# Orbital-energy derivatives with canonical and non-canonical perturbed orbitals

## 1. Premises and conventions

I want the derivative of the orbital energies of a self-consistent field with respect to a real parameter $x$, such as a bond length, in a form that stays finite when two orbitals have the same energy. I work from four premises.

1. The state is a closed shell of $n$ doubly occupied real orbitals, expanded in $N$ real basis functions as $\varphi_p=\sum_\mu\chi_\mu C_{\mu p}$. Greek indices label basis functions; $i,j,k$ label occupied, $a,b$ virtual and $p,q,r,t$ arbitrary orbitals.
2. The overlap matrix $S$, the one-electron Hamiltonian $h$ and the repulsion integrals $(\mu\nu|\lambda\sigma)$, whose first index pair belongs to electron 1, are smooth functions of $x$. The basis may move with $x$, and $S$ is positive definite.
3. At $x=0$ I have a self-consistent solution with canonical orbitals, and every occupied level lies below every virtual level.
4. The response matrix $M$, defined in (12), is invertible.

Let $P$ be the diagonal matrix with ones for the occupied orbitals and zeros for the virtual ones. The density matrix and the Hartree–Fock matrix are

$$D=2CPC^T,\qquad F=h+G[D],\qquad G[Y]_{\mu\nu}=\sum_{\lambda\sigma}\Big[(\mu\nu|\lambda\sigma)-\tfrac12(\mu\lambda|\nu\sigma)\Big]Y_{\lambda\sigma}. \tag{1}$$

With $\varepsilon=C^TFC$, the Fock matrix in the orbital basis, self-consistency means

$$C^TSC=1,\qquad \varepsilon_{ai}=0. \tag{2}$$

The first condition gives $(C^T)^{-1}=SC$, hence $FC=SC\varepsilon$. The eigenvalues of $\varepsilon$ are therefore those of the Roothaan problem, and I call them the orbital energies $\varepsilon_p$. The orbitals are *canonical* when $\varepsilon$ is diagonal.

Conditions (2) leave some freedom. Let $Q$ be an orthogonal matrix that mixes occupied orbitals among themselves and virtual orbitals among themselves. It commutes with $P$, so

$$C\to CQ\quad\text{gives}\quad D\to D,\qquad F\to F,\qquad \varepsilon\to Q^T\varepsilon Q, \tag{3}$$

and (2) still holds. I may choose $Q$ afresh at each $x$.

A prime denotes $d/dx$ at $x=0$. In formulas for derivatives, unprimed quantities are taken at $x=0$.

## 2. Orthonormality and the density response

For now I suppose that a differentiable family $C(x)$ of solutions exists; Section 4 constructs one. Since $C$ is invertible, I can expand its derivative in the unperturbed orbitals. I define

$$C'=CU,\qquad S^x=C^TS'C,\qquad F^{(x)}=C^T\big(h'+G'[D]\big)C. \tag{4}$$

Here $G'$ is the map in (1) built from the differentiated integrals. Thus $F^{(x)}$ is the derivative of the Fock matrix at fixed $D$, transformed with the unperturbed coefficients. Both $S^x$ and $F^{(x)}$ are symmetric and are known before any response equation is solved.

Differentiating $C^TSC=1$ gives $U^T+S^x+U=0$. This fixes the symmetric part of $U$ and leaves an antisymmetric part $K$ open:

$$U_{pq}+U_{qp}=-S^x_{pq},\qquad U=-\tfrac12S^x+K,\qquad K^T=-K. \tag{5}$$

Differentiating the density gives $D'=2C(UP+PU^T)C^T$. The occupied block of the bracket is $U_{ij}+U_{ji}=-S^x_{ij}$, its virtual–occupied block is $U_{ai}$, and its virtual block vanishes. Writing $C_p$ for column $p$ of $C$,

$$D'=2\sum_{ai}U_{ai}\big(C_aC_i^T+C_iC_a^T\big)-2\sum_{ij}S^x_{ij}\,C_iC_j^T. \tag{6}$$

Neither $K_{ij}$ nor $K_{ab}$ appears, as (3) requires.

The density change feeds back into the Fock matrix through $G[D']$. Inserting the symmetric matrix $C_rC_t^T+C_tC_r^T$ into (1) and transforming to the orbital basis gives $\tfrac12A_{pq,rt}$, where

$$A_{pq,rt}=4(pq|rt)-(pr|qt)-(pt|qr). \tag{7}$$

Because $S^x$ is symmetric, the last term of (6) equals $-\sum_{ij}S^x_{ij}(C_iC_j^T+C_jC_i^T)$. By linearity,

$$G_{pq}[U]\equiv\big(C^TG[D']C\big)_{pq}=\sum_{ai}A_{pq,ai}U_{ai}-\tfrac12\sum_{ij}A_{pq,ij}S^x_{ij}. \tag{8}$$

The first sum is the response to occupied–virtual mixing. The second is the response to keeping the occupied orbitals orthonormal while the overlap changes. The chain rule now gives $C^TF'C=F^{(x)}+G[U]$.

The same split holds in Kohn–Sham theory with a smooth local functional $E_{xc}=\int e_{xc}(\rho)\,d^3r$, where $\rho=\sum_{\mu\nu}D_{\mu\nu}\chi_\mu\chi_\nu$. A change of $D$ changes the exchange–correlation potential by $f_{xc}\,\delta\rho$, with $f_{xc}=d^2e_{xc}/d\rho^2$. Equation (7) is then replaced by

$$A_{pq,rt}=4(pq|rt)+4\int\varphi_p\varphi_q\,f_{xc}\,\varphi_r\varphi_t\,d^3r .$$

The matrix $F^{(x)}$ remains the derivative at fixed $D$, which includes the change of $\rho$ caused by the moving basis functions. With these replacements Sections 3 to 8 apply to both theories.

## 3. One equation for all blocks

I differentiate $\varepsilon=C^TFC$ by the product rule and use that $\varepsilon$ is diagonal at $x=0$:

$$\varepsilon'_{pq}=\big(U^T\varepsilon+C^TF'C+\varepsilon U\big)_{pq}=F^{(x)}_{pq}+G_{pq}[U]+\varepsilon_pU_{pq}+\varepsilon_qU_{qp}. \tag{9}$$

Eliminating $U_{qp}=-S^x_{pq}-U_{pq}$ with (5) gives

$$\varepsilon'_{pq}=F^{(x)}_{pq}-\varepsilon_qS^x_{pq}+G_{pq}[U]+(\varepsilon_p-\varepsilon_q)U_{pq}. \tag{10}$$

Substituting $U_{pq}=-\tfrac12S^x_{pq}+K_{pq}$ puts this in a form whose symmetry is visible:

$$\varepsilon'_{pq}=B_{pq}+(\varepsilon_p-\varepsilon_q)K_{pq},\qquad B_{pq}=F^{(x)}_{pq}-\tfrac12(\varepsilon_p+\varepsilon_q)S^x_{pq}+G_{pq}[U]. \tag{11}$$

The matrix $B$ is symmetric, and by (8) it does not depend on $K_{ij}$ or $K_{ab}$. For each pair of distinct occupied orbitals, (11) is therefore one equation in two unknowns, $\varepsilon'_{ij}$ and $K_{ij}$. The same is true of each virtual pair.

## 4. The response equations and the existence of a smooth solution

In the virtual–occupied block there is no such freedom, because (2) demands $\varepsilon_{ai}=0$ at every $x$. Setting $\varepsilon'_{ai}=0$ in (10) and inserting (8) gives the coupled-perturbed equations

$$\sum_{bj}M_{ai,bj}U_{bj}=-F^{(x)}_{ai}+\varepsilon_iS^x_{ai}+\tfrac12\sum_{jk}A_{ai,jk}S^x_{jk},\qquad M_{ai,bj}=(\varepsilon_a-\varepsilon_i)\delta_{ab}\delta_{ij}+A_{ai,bj}. \tag{12}$$

By premise 4 they have a unique solution, which determines $D'$, $G[U]$ and $B$. No difference between two occupied energies or between two virtual energies enters them.

To justify the differentiability that I supposed, I write

$$C(x)=C(0)\,\big[C(0)^TS(x)\,C(0)\big]^{-1/2}\,e^{\kappa}, \tag{13}$$

where $\kappa$ is antisymmetric with vanishing occupied and virtual diagonal blocks. The inverse square root is smooth because its argument is positive definite, and these orbitals are orthonormal for any $\kappa$. What remains of (2) is the set of $n(N-n)$ equations $\varepsilon_{ai}=0$ for the $n(N-n)$ unknowns $\kappa_{ai}$.

Varying $\kappa$ at fixed $x=0$ is the case $S^x=F^{(x)}=0$ of (10), so the Jacobian of these equations is $M$. It is invertible, and the implicit function theorem supplies a unique smooth $\kappa(x)$ near $x=0$ with $\kappa(0)=0$. Hence $C(x)$, $D(x)$ and the matrix $\varepsilon(x)$ are smooth, whatever degeneracies exist within the occupied or the virtual space.

## 5. The derivative of a non-degenerate orbital energy

The smooth symmetric matrix $\varepsilon(x)=\varepsilon(0)+x\varepsilon'+O(x^2)$ is diagonal at $x=0$. By first-order perturbation theory, a simple eigenvalue has the corresponding diagonal element of $\varepsilon'$ as its slope. For $p=q$ the last term of (10) vanishes, leaving

$$\boxed{\frac{d\varepsilon_p}{dx}=F^{(x)}_{pp}-\varepsilon_pS^x_{pp}+G_{pp}[U]=B_{pp}.} \tag{14}$$

This holds for occupied and virtual levels and for every choice of $K_{ij}$ and $K_{ab}$. Through $G_{pp}[U]$ it contains the solution of (12).

I check the overlap term by shifting the energy zero. Replacing $h$ by $h+c(x)S$ leaves the orbitals unchanged and adds $c$ to every level. It adds $c'+cS^x_{pp}$ to $F^{(x)}_{pp}$ and $-cS^x_{pp}$ to the second term of (14). The slope changes by $c'$, as it must; without the overlap term it would depend on the constant $c$ as well.

## 6. Canonical perturbed orbitals

To keep the orbitals canonical I require $\varepsilon'_{ij}=0$ for $i\ne j$. If $\varepsilon_i\ne\varepsilon_j$, equations (10) and (11) give

$$\boxed{U_{ij}=-\frac{F^{(x)}_{ij}-\varepsilon_jS^x_{ij}+G_{ij}[U]}{\varepsilon_i-\varepsilon_j},\qquad K_{ij}=-\frac{B_{ij}}{\varepsilon_i-\varepsilon_j}.} \tag{15}$$

The diagonal is $U_{ii}=-\tfrac12S^x_{ii}$, and the virtual block follows on replacing $i,j$ by $a,b$. Since $B$ is symmetric and the denominator changes sign with the index order, $K$ is antisymmetric and (5) is satisfied. The right-hand sides are known once (12) is solved, so no further linear system arises.

If two levels approach each other while $B_{ij}$ stays away from zero, $U_{ij}$ diverges as the inverse of their spacing. At degeneracy the canonical condition reads $0\cdot K_{ij}=-B_{ij}$. For $B_{ij}\ne0$ it has no solution: no differentiable canonical family passes through the chosen unperturbed orbitals. For $B_{ij}=0$ it leaves $K_{ij}$ undetermined at this order.

To see what diverges, I take two occupied orbitals whose block in the smooth family (13) is

$$\varepsilon(x)=\begin{pmatrix}\bar\varepsilon-\delta/2&vx\\ vx&\bar\varepsilon+\delta/2\end{pmatrix},\qquad \delta>0,\quad v\ne0 .$$

For the rotated vectors $(\cos\vartheta,-\sin\vartheta)$ and $(\sin\vartheta,\cos\vartheta)$ the off-diagonal element is $vx\cos2\vartheta-\tfrac12\delta\sin2\vartheta$. Setting it to zero gives

$$\vartheta=\tfrac12\arctan\frac{2vx}{\delta},\qquad \varepsilon_{1,2}=\bar\varepsilon\mp\tfrac12\sqrt{\delta^2+4v^2x^2}.$$

Thus $K_{12}=\vartheta'=v/\delta$, in agreement with (15). The canonical orbitals turn through $\pi/8$ within the distance $\delta/(2|v|)$, and the eigenvalues have curvatures $\mp2v^2/\delta$ at $x=0$. As $\delta\to0$ the turn becomes a jump and the eigenvalues become $\bar\varepsilon\mp|vx|$. The matrix itself stays linear in $x$, and by (3) the rotation has no effect on the density. The singularity belongs to the act of diagonalising.

## 7. Non-canonical perturbed orbitals

I now use the freedom in (11) the other way and set $K_{ij}=0$, accepting an off-diagonal $\varepsilon'$:

$$\boxed{U_{ij}=-\tfrac12S^x_{ij},\qquad \frac{d\varepsilon_{ij}}{dx}=F^{(x)}_{ij}-\tfrac12(\varepsilon_i+\varepsilon_j)S^x_{ij}+G_{ij}[U]=B_{ij}.} \tag{16}$$

Again the virtual block has the same form. These expressions contain no division by $\varepsilon_i-\varepsilon_j$ and are finite under premises 1 to 4. They are realised by the family (13): its derivative is $U=-\tfrac12S^x+\kappa'$, and $\kappa'$ has no occupied or virtual diagonal block.

The two choices share $U_{ai}$, because (12) contains neither $K_{ij}$ nor $K_{ab}$. By (6) they give the same density derivative, and by (14) the same slopes of non-degenerate levels.

The off-diagonal elements in (16) have to be carried along wherever $\varepsilon$ enters as a matrix. I show this for the energy-weighted density $W=2CP\varepsilon PC^T=\tfrac12DFD$, which is invariant under (3). Its derivative is

$$W'=2C\big(UP\varepsilon+\varepsilon PU^T+P\varepsilon'P\big)C^T. \tag{17}$$

In the occupied block the bracket is $\varepsilon_jU_{ij}+\varepsilon_iU_{ji}+\varepsilon'_{ij}$. The first two terms contribute $(\varepsilon_j-\varepsilon_i)K_{ij}$, and by (11) the third contributes the opposite. What remains is $B_{ij}-\tfrac12(\varepsilon_i+\varepsilon_j)S^x_{ij}$ for either choice. Combining $U_{ij}=-\tfrac12S^x_{ij}$ with a diagonal $\varepsilon'$ would lose the term $2\sum_{i\ne j}B_{ij}C_iC_j^T$ from $W'$.

## 8. Degenerate levels and the gap

Suppose several orbitals share the energy $\bar\varepsilon$ at $x=0$. Within that level the last term of (11) vanishes for any finite $K$, so $\varepsilon'$ restricted to it is $B=F^{(x)}-\bar\varepsilon S^x+G[U]$. Degenerate perturbation theory for the symmetric matrix $\varepsilon(x)$ gives the energies

$$\bar\varepsilon+x\,\omega_m+O(x^2),$$

where the $\omega_m$ are the eigenvalues of this restricted $B$. Equation (14) gives these slopes once the unperturbed orbitals are rotated to diagonalise it. Their sum is its trace and needs no rotation.

Let H denote the highest occupied level (HOMO), L the lowest virtual level (LUMO), and $\Delta=\varepsilon_L-\varepsilon_H$ the gap. For small $x>0$ the highest occupied branch is the one with the largest $\omega$ and the lowest virtual branch is the one with the smallest. For $x<0$ the roles are reversed. The right and left derivatives of the gap are therefore

$$\Delta'_+=\omega^L_{\min}-\omega^H_{\max},\qquad \Delta'_-=\omega^L_{\max}-\omega^H_{\min}. \tag{18}$$

The gap has a kink if either level splits at first order. If both are non-degenerate, (14) and (8) give a single slope, $\Delta'=T_1+T_2+T_3$, with

$$\begin{aligned}T_1&=\big(F^{(x)}_{LL}-\varepsilon_LS^x_{LL}\big)-\big(F^{(x)}_{HH}-\varepsilon_HS^x_{HH}\big),\\ T_2&=-\tfrac12\sum_{ij}\big(A_{LL,ij}-A_{HH,ij}\big)S^x_{ij},\\ T_3&=\sum_{ai}\big(A_{LL,ai}-A_{HH,ai}\big)U_{ai}.\end{aligned} \tag{19}$$

These are the slope at fixed density matrix, the response to restoring orthonormality, and the response to occupied–virtual mixing.

## 9. Illustration: the HOMO–LUMO gap of a bond against its length

I take a Hartree–Fock model of one polar two-electron bond in a gate oxide, with one basis function on each of its two atoms. The parameter $x$ is the change of the bond length $R$. With $X=\begin{pmatrix}0&1\\1&0\end{pmatrix}$ and $Z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}$, I define the model by

$$S=1+sX,\qquad h=-\gamma S+\eta Z+\beta X,\qquad (\mu\nu|\lambda\sigma)=\gamma_+S_{\mu\nu}S_{\lambda\sigma}+\gamma_-Z_{\mu\nu}Z_{\lambda\sigma}, \tag{20}$$

where $\gamma_\pm=(\gamma_0\pm\gamma)/2$. The on-site repulsion is then $\gamma_0$ and the inter-site repulsion is $\gamma$. The term $-\gamma S$ represents attraction to the other atom's core, and $\pm\eta$ are the site energies measured from their mean. With $k_e$ the Coulomb constant, the distance dependence is

$$s=s_0e^{-(R-R_0)/\ell},\qquad \beta=\beta_0\,\frac{s}{s_0},\qquad \gamma=\Big[\gamma_0^{-2}+\big(R/k_ee^2\big)^2\Big]^{-1/2}.$$

All six parameters are assumed: $R_0$ = 1.6 Å, $\ell$ = 0.8 Å, $s_0$ = 0.3, $\beta_0$ = −3 eV, $\eta$ = 2.5 eV and $\gamma_0$ = 10 eV. The results belong to this model and to no particular material.

**Self-consistent solution.** The vectors $u_\pm=(1,\pm1)^T/\sqrt{2(1\pm s)}$ are orthonormal in the metric $S$. I put $C_H=u_+\cos\theta+u_-\sin\theta$ and $C_L=-u_+\sin\theta+u_-\cos\theta$. With $z=(1-s^2)^{-1/2}$, the orbital-basis elements are

$$Z_{HH}=-Z_{LL}=z\sin2\theta,\qquad Z_{HL}=z\cos2\theta,$$

$$X_{HH}=z^2(\cos2\theta-s),\qquad X_{LL}=-z^2(\cos2\theta+s),\qquad X_{HL}=-z^2\sin2\theta,$$

and $(pq|rt)=\gamma_+\delta_{pq}\delta_{rt}+\gamma_-Z_{pq}Z_{rt}$. Equation (1) gives $\varepsilon_{pq}=h_{pq}+2(pq|HH)-(pH|qH)$. Dividing the condition $\varepsilon_{LH}=0$ by $z^2\cos2\theta$ yields

$$\eta/z-\beta\tan2\theta+\gamma_-\sin2\theta=0. \tag{21}$$

Since $\beta<0$ and $\gamma_->0$, the left side rises monotonically from $-\infty$ to $\eta/z>0$ on $-\pi/4<\theta<0$. I take the single root in that interval. The difference of the diagonal elements is

$$\Delta=\gamma_+-2\eta z\sin2\theta-2\beta z^2\cos2\theta-\gamma_-z^2\big(1+2\sin^22\theta\big). \tag{22}$$

**Response.** Here $S^x_{pq}=s'X_{pq}$, and $F^{(x)}$ follows from (4) by differentiating (20) at fixed $D$. The system (12) is a single equation, with solution

$$U_{LH}=-\frac{F^{(x)}_{LH}-\varepsilon_HS^x_{LH}-(HH|HL)\,S^x_{HH}}{\Delta+3(HL|HL)-(HH|LL)}.$$

The two response terms of (19) become

$$T_2=-\big[2(HH|LL)-(HL|HL)-(HH|HH)\big]S^x_{HH},\qquad T_3=2\big[(LL|HL)-(HH|HL)\big]U_{LH}.$$

At the four lengths below, both $\Delta$ and the denominator $M$ are positive, so premises 3 and 4 hold. The last column is the central difference of (22), with (21) solved anew at $R$ ± 0.0001 Å. The last five columns are in eV/Å.

| $R$ (Å) | $\Delta$ (eV) | $U_{LH}$ (1/Å) | $T_1$ | $T_2$ | $T_3$ | $\Delta'$ from (19) | Central difference |
|---|---|---|---|---|---|---|---|
| 1.4 | 16.84 | -0.0662 | -18.810 | 1.898 | -0.164 | -17.076 | -17.076 |
| 1.6 | 14.00 | -0.0679 | -13.015 | 1.371 | -0.205 | -11.849 | -11.849 |
| 1.8 | 11.95 | -0.0664 | -9.658 | 0.961 | -0.236 | -8.933 | -8.933 |
| 2.0 | 10.36 | -0.0621 | -7.478 | 0.655 | -0.251 | -7.074 | -7.074 |

The analytic slopes agree with the central differences, and stretching narrows the gap at each length. At $R_0$, equation (14) has the HOMO rising with $\varepsilon_H'$ = 3.38 eV/Å and the LUMO falling with $\varepsilon_L'$ = −8.47 eV/Å. The two response terms have opposite signs there, and omitting both would overstate the magnitude of the gap slope by 9.8 percent.

**The same bond next to an identical one.** To make the levels degenerate, I take two copies at $R_0$, set all integrals between them to zero, and stretch the first by $x$. The solution is the direct sum of the two single-bond solutions. The additional elements of $M$, for mixing between copies, are diagonal and equal to $\Delta$, so premise 4 still holds.

In the orbitals localised on the copies, the occupied block of $B$ is $\mathrm{diag}(\varepsilon_H',0)$. Their normalised sum and difference are equally canonical at $x=0$, and in that basis

$$B=\frac{\varepsilon_H'}{2}\begin{pmatrix}1&1\\1&1\end{pmatrix}.$$

The virtual block has the same form with $\varepsilon_L'$. Because $B_{12}\ne0$ at zero spacing, the canonical condition has no solution for these orbitals. The non-canonical choice (16) gives the finite values $U_{12}=-S^x_{HH}/4$ = 0.0599 per Å and $\varepsilon'_{12}$ = 1.69 eV/Å.

The diagonal elements alone would suggest a gap slope of −5.92 eV/Å. The full blocks have the eigenvalues $0,\varepsilon_H'$ and $0,\varepsilon_L'$, so by (18) the gap of the pair has a kink: its slope is −11.8 eV/Å when the first bond is stretched, and zero when it is compressed, because the unchanged bond then supplies both the HOMO and the LUMO.

The plot below shows the gap of the pair against the length of the first bond, with (21) solved anew at each length and the second bond held at $R_0$ = 1.6 Å. The gap stays at 14.00 eV under compression and falls along the tangent given by (18) as stretching begins. The line predicted by the diagonal elements of $B$ in the sum and difference orbitals has the mean of the two slopes and matches neither side of the kink.

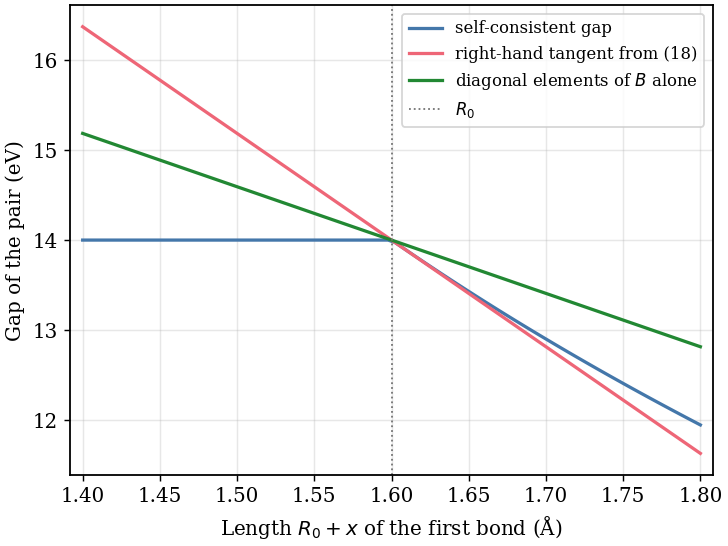

